Nucleation burst in alkoxide hydrolysis: what changes the particle number?

QUESTION

Aluminium alkoxide is metered into water and forms a boehmite precursor, modelled as

Al(OR)₃ + (2 + x) H₂O → AlOOH·xH₂O + 3 ROH.

Hydrolysis is taken to be immediate, so the feed sets the monomer supply Q₀, in moles of Al per suspension volume and time. A nucleation burst fixes the number of particles. How do their number density n and final size respond to each of these changes, made one at a time?

A. The feed rate is doubled.
B. An additive blocks part of the growing surface.
C. The bath is warmer, at the same feed rate.
D. The nucleus volume is doubled.
E. Feeding continues after the burst until twice as much solid has formed.

THE RESULT TO USE

Let Vm be the volume of solid per mole of Al, v₀ the volume of a new nucleus, and g the volume growth rate of one particle. During the burst the dissolved monomer concentration stays on a plateau, so all supplied monomer goes into new nuclei or growth:

Q₀Vm = v₀ dn/dt + n g.

We take the suspension volume as constant and g as constant and equal for all particles during the burst. Particles neither merge nor dissolve. Starting from n = 0, the solution is

n(t) = (Q₀Vm/g) [1 − exp(−t/τ)], with τ = v₀/g.

As the population grows, growth takes up more of the supply and leaves less for nucleation. For a burst much longer than τ, the number density approaches

n = Q₀Vm/g.

After the burst the concentration is below the nucleation threshold, so this number is kept. If c is the precipitated amount of Al per suspension volume, the mean particle volume is cVm/n. The radius of a sphere with that volume is

r = [3cVm/(4πn)]^(1/3).

If the supply changes by a factor q and the growth rate by a factor f, then n changes by q/f. At fixed c and Vm, r changes by (f/q)^(1/3).

REASONING FIRST

A. More supply can feed more growing particles. If the plateau and g stay the same, n doubles and r falls. If the plateau shifts so that g ∝ Q₀^β, then n ∝ Q₀^(1−β). The number still rises for β < 1, but for β > 0 it less than doubles.

B. Let a fraction θ of the surface be blocked, with g proportional to the open surface and the plateau unchanged. Each particle then takes up less monomer, and more particles are needed to consume the supply. So n rises by 1/(1 − θ) and r falls.

C. The metered supply does not change. If g follows an Arrhenius law with a positive effective activation energy E, which includes any shift of the plateau, each particle takes up more monomer when warm. So n falls and r rises.

D. Larger nuclei cost more monomer, which slows the early rise of n. Late in the burst the nucleation term vanishes and v₀ drops out. So τ doubles, while n and r at fixed c stay the same.

E. The later feed thickens existing particles, provided the concentration stays below the nucleation threshold. So n stays the same and r rises by 2^(1/3).

NOW THE CALCULATION

The reference run has Q₀ = 0.1 mol m⁻³ s⁻¹ and c = 100 mol m⁻³. The model solid has an assumed Vm = 20 cm³/mol, an assumed g = 2 nm³/s and an assumed nucleus radius of 1 nm. Then

n = Q₀Vm/g = 1.00 × 10¹⁵ cm⁻³,
r = 7.82 nm,
τ = 2.09 s.

A. With g fixed, n = 2.00 × 10¹⁵ cm⁻³ and r = 6.20 nm. With an assumed β = 0.1, the number rises by a factor of 1.87 instead of 2.

B. For an assumed θ = 0.4, the factor is 1/(1 − θ) = 1.67. This gives n = 1.67 × 10¹⁵ cm⁻³ and r = 6.59 nm.

C. The bath goes from T₁ = 350 K to T₂ = 360 K, with an assumed E = 50 kJ/mol. The growth rate changes by

f = exp[(E/R)(1/T₁ − 1/T₂)] = 1.61,

where R is the gas constant. Hence n = 6.20 × 10¹⁴ cm⁻³, a fall of 38.0 %, and r = 9.16 nm.

D. τ becomes 4.19 s, while n stays at 1.00 × 10¹⁵ cm⁻³ and r at 7.82 nm.

E. n stays at 1.00 × 10¹⁵ cm⁻³, and r becomes 9.85 nm.

IS THE BURST LONG ENOUGH?

Take an assumed burst duration of 30 s. The relative shortfall from the limiting number is exp(−t/τ). Change D has the longest τ of all these cases, and its shortfall is 0.0776 %. The limiting formula therefore serves for every case in this model.

The plot below shows n(t) over the burst of 30 s for the reference run and changes A to D, with g fixed in A and all other values as above. A and B level off above the reference and C below it. D rises more slowly than the reference but reaches the same plateau.

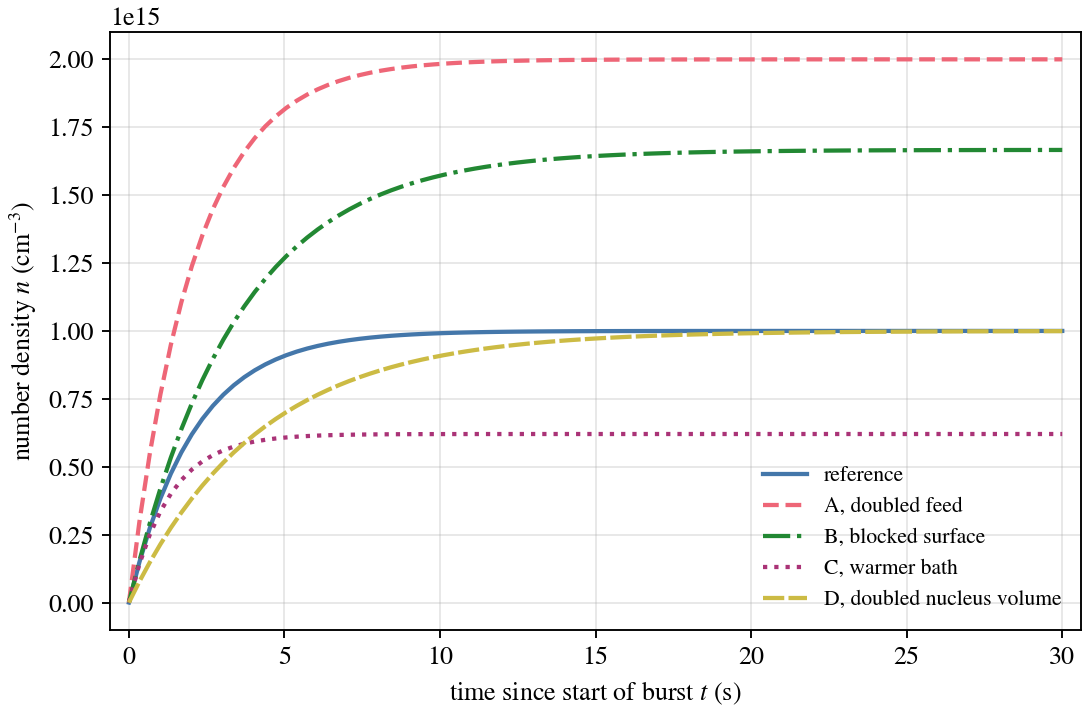

To predict another change, first ask whether it alters the supply or the uptake per particle. More supply raises n; faster uptake per particle lowers it.